Acid enhancement of HfO₂ selectivity over SiO₂ in dilute HF

The selectivity of an etch bath for hafnium oxide over silica is the ratio S = R_Hf/R_Si of the two etch rates. When silica is attacked by both HF and the bifluoride ion HF₂⁻, while HfO₂ is attacked by HF, a strong acid raises S by lowering the amount of HF₂⁻ per HF. The derivation below gives S, proves that it rises with the acid dose, finds its ceiling, and shows how much can be gained.

1. Premises and conventions

Square brackets denote molar concentrations in the bath. The symbols are

x = [HF], the free, undissociated acid
h, the proton concentration
F_T, the total fluoride concentration, counted as fluorine atoms
C_A, the concentration of added nitric acid

The model rests on these premises.

(P1) The rates are R_Hf = a[HF] and R_Si = b[HF] + c[HF₂⁻], with positive constants a, b and c. Concentrations at the surface equal those in the bath. Free fluoride F⁻, nitrate and protons do not enter the rate laws directly.

(P2) Two equilibria hold:

HF ⇌ H⁺ + F⁻, with Kₐ = h[F⁻]/[HF]
HF + F⁻ ⇌ HF₂⁻, with K₂ = [HF₂⁻]/([HF][F⁻])

Both constants are concentration quotients. They keep their values when acid is added, and the temperature is fixed.

(P3) Dissolved fluoride consists of HF, F⁻ and HF₂⁻. F_T is held constant during the acid addition, and its consumption by etching is left out.

(P4) Nitric acid is fully dissociated. Hydroxide is left out of the charge balance.

2. The selectivity at a given bath composition

The first equilibrium gives

[F⁻] = Kₐx/h.

Inserting this into the second gives

[HF₂⁻] = K₂x[F⁻] = K₂Kₐx²/h.

The silica rate is therefore

R_Si = bx + cK₂Kₐx²/h = bx[1 + (c/b)K₂Kₐx/h].

Dividing R_Hf = ax by this expression cancels one factor x:

S = (a/b) / [1 + (c/b)K₂Kₐ[HF]/h].   (1)

The denominator exceeds 1, so S lies below a/b. The composition enters through the single ratio [HF]/h. It is useful to name that ratio and two constants:

u = x/h,   Q = K₂Kₐ,   q = (c/b)Q.

All three are dimensionless, because Kₐ has the unit mol/L and K₂ the unit L/mol. Equation (1) becomes

S = (a/b)/(1 + qu).   (2)

The species ratio behind it is [HF₂⁻]/[HF] = Qu.

Equation (2) shows that S rises when u falls. It does not yet show that acid lowers u. Adding acid raises h, but it also converts F⁻ into HF and so changes the numerator of u. Two balances settle the question.

3. Fluoride balance

HF and F⁻ each carry one fluorine atom, and HF₂⁻ carries two. Hence

F_T = [HF] + [F⁻] + 2[HF₂⁻].

In terms of u, [F⁻] = Kₐu and [HF₂⁻] = Qux. Substitution gives

F_T = x + Kₐu + 2Qux.

Solving for x,

[HF] = x = (F_T − Kₐu)/(1 + 2Qu).   (3)

Since h = x/u,

h = (F_T − Kₐu)/[u(1 + 2Qu)].   (4)

Positive concentrations require 0 < u < F_T/Kₐ. On this interval the numerator of (4) is positive and falls with u, while the denominator rises. Thus h falls strictly as u rises. The free acid x does the same, since differentiating (3) gives

dx/du = −Kₐ(1 + 2K₂F_T)/(1 + 2Qu)² < 0.

4. Charge balance and the effect of added acid

Protons balance nitrate, fluoride and bifluoride:

h = C_A + [F⁻] + [HF₂⁻].

Using x = uh, the bifluoride concentration is Qux = Qu²h. Therefore

C_A = h(1 − Qu²) − Kₐu.

With (4) this becomes an explicit relation between acid dose and composition:

C_A = (F_T − Kₐu)(1 − Qu²)/[u(1 + 2Qu)] − Kₐu.   (5)

Let u_m be the smaller of F_T/Kₐ and 1/√Q. For 0 < u < u_m, both h and 1 − Qu² are positive and fall with u, so their product falls. The term −Kₐu also falls. Hence C_A decreases strictly with u on this interval.

Near u = 0 the right side of (5) grows without bound. At u = u_m its first term vanishes and C_A = −Kₐu_m, which is negative. By continuity, each dose C_A ≥ 0 corresponds to one value of u between 0 and u_m. If 1/√Q is smaller than F_T/Kₐ, values of u from 1/√Q up to F_T/Kₐ make the first term of (5) zero or negative. They give a negative C_A and so describe no bath with added nitric acid.

It follows that u falls strictly as C_A rises. Three consequences are now established:

• The proton concentration h rises with the acid dose.
• The free acid [HF] rises too, and with it the HfO₂ rate a[HF].
• The ratio [HF]/h falls, so S rises.

5. The ceiling and the approach to it

Multiplying (5) by u and letting u tend to 0 gives uC_A → F_T. A growing acid dose therefore drives u to 0, and (2) gives

S → a/b as C_A → ∞.

At each finite dose u is positive, so S stays below a/b.

The relative shortfall from the ceiling is

ε = 1 − S/(a/b) = qu/(1 + qu).   (6)

Because uC_A → F_T, the product εC_A tends to qF_T. In the limit of large acid dose, doubling C_A thus halves the shortfall.

Equation (6) also turns (5) into a dosing rule. A target shortfall ε needs

u = ε/[q(1 − ε)],   (7)

and inserting this u into (5) gives the required nitric acid concentration. The rule applies when ε is smaller than the shortfall of the bath without nitric acid, which makes C_A positive.

6. How much selectivity can acid add?

Let x₀, h₀ and u₀ describe the bath with C_A = 0. The charge balance is then

h₀ = Kₐx₀/h₀ + K₂Kₐx₀²/h₀.

Multiplication by h₀ gives

h₀² = Kₐx₀(1 + K₂x₀).

Hence

u₀ = x₀/h₀ = √{x₀/[Kₐ(1 + K₂x₀)]}.

The largest gain factor, from no nitric acid to the ceiling, is

G = (a/b)/S(C_A = 0) = 1 + qu₀ = 1 + (c/b)K₂√[Kₐx₀/(1 + K₂x₀)].   (8)

The fraction x₀/(1 + K₂x₀) increases with x₀, and the fluoride balance gives x₀ < F_T. It also stays below 1/K₂. Two bounds follow:

G < 1 + (c/b)K₂√[KₐF_T/(1 + K₂F_T)] < 1 + (c/b)√(K₂Kₐ).   (9)

The first bound shrinks toward 1 as F_T tends to 0. Dilution by itself brings the bath close to the ceiling, which leaves less for the acid to add. The second bound does not depend on the HF concentration. It caps the gain for each bath made from HF, water and nitric acid under the stated premises.

7. Does the acid slow the silica etch?

A rise in S does not imply a fall in R_Si, because [HF] rises with the acid dose. From (3),

R_Si = x(b + cQu) = (F_T − Kₐu)(b + cQu)/(1 + 2Qu).

Its logarithmic derivative is

(1/R_Si)dR_Si/du = −Kₐ/(F_T − Kₐu) + Q(c − 2b)/[(1 + 2Qu)(b + cQu)].   (10)

If c ≤ 2b, the second term is zero or negative, and the whole derivative is negative. If c > 2b, both terms decrease as u grows. A derivative that is zero or negative at u = 0 is then negative for each larger u. At u = 0, equation (10) equals

−Kₐ/F_T + K₂Kₐ(c/b − 2).

This is zero or negative when

K₂F_T(c/b − 2) ≤ 1.   (11)

Under condition (11), R_Si falls with u and so rises with the acid dose. Nitric acid then speeds up both etches, and S rises because the HfO₂ rate grows by the larger factor. 

If (11) is violated, the derivative is positive near u = 0. At sufficiently high acid dose, further acid then lowers the silica rate.

8. Numerical illustration: HfO₂ over chemical oxide

Consider a model HfO₂ film, 3 nm thick, on a chemical oxide. The bath contains F_T = 0.05 mol/L of total fluoride. It is used first without nitric acid and then with C_A = 0.1 mol/L.

The assumed equilibrium constants are Kₐ = 7 × 10⁻⁴ mol/L and K₂ = 4 L/mol. The assumed rate constants are a = 0.5, b = 0.25 and c = 1, each in nm/s per mol/L. The results below belong to this model system.

The constants give Q = 0.00280, q = 0.0112 and a ceiling a/b = 2. Solving (5) for u gives u = 7.25 without nitric acid and u = 0.493 with it. Equations (3), (4) and (2), with the rate laws, then yield:

Without nitric acid
h = 0.00595 mol/L
[HF] = 0.0432 mol/L
[HF₂⁻] = 8.77 × 10⁻⁴ mol/L
R_Hf = 0.0216 nm/s
R_Si = 0.0117 nm/s
S = 1.850

With nitric acid
h = 0.100 mol/L
[HF] = 0.0495 mol/L
[HF₂⁻] = 6.84 × 10⁻⁵ mol/L
R_Hf = 0.0248 nm/s
R_Si = 0.0124 nm/s
S = 1.989

The acid raises the selectivity by 7.53 %. The ceiling lies 8.12 % above the selectivity of the bath without nitric acid, so no larger dose can exceed that gain. The bound in (9) that holds for each HF concentration is 21.2 % for these constants.

The selectivity rises quickly with the first additions of acid and then flattens toward the ceiling a/b, and a more dilute bath starts closer to that ceiling. The curves show S against C_A for three total fluoride concentrations, with the equilibrium and rate constants held at the values assumed above.

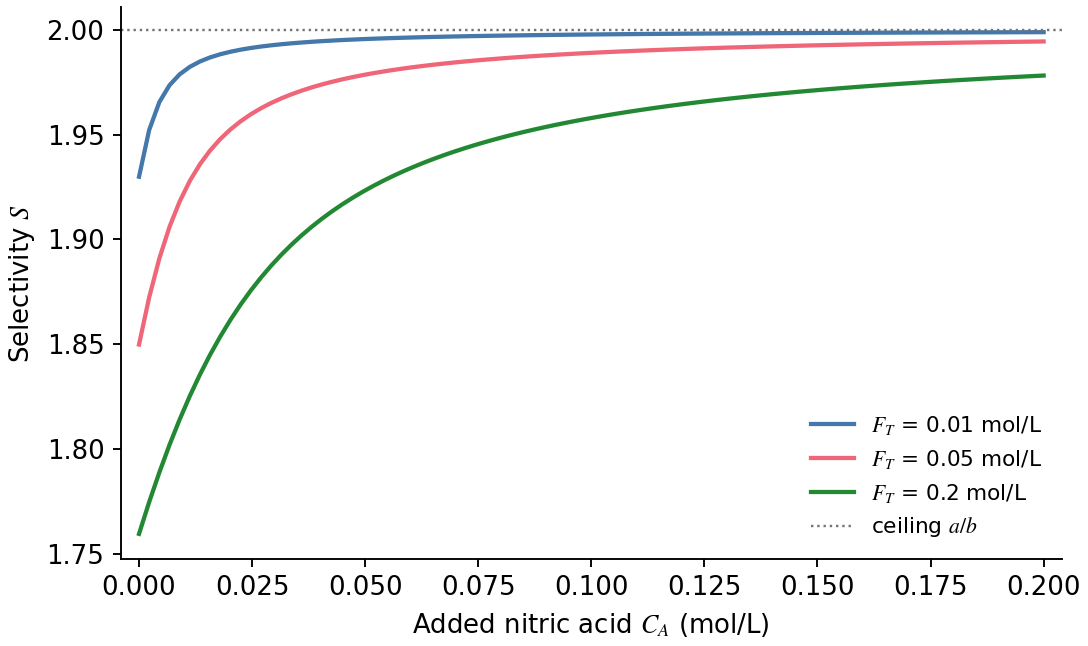

Both etch rates rise. This agrees with condition (11), whose left side is 0.400 here.

The dosing rule shows how much acid is useful. For a shortfall of 1 % from the ceiling, (7) gives u = 0.902, and (5) gives C_A = 0.0537 mol/L. The chosen dose of 0.1 mol/L is larger and meets this target.

For the chemical oxide, let the etch continue after the HfO₂ has cleared, for a fraction f = 0.2 of the clearing time. The clearing time is d/R_Hf, where d is the film thickness, so the oxide loss is

R_Si · f · d/R_Hf = fd/S.

This loss is 0.324 nm without nitric acid and 0.302 nm with it. In this very dilute model bath, the acid therefore saves 0.023 nm of chemical oxide.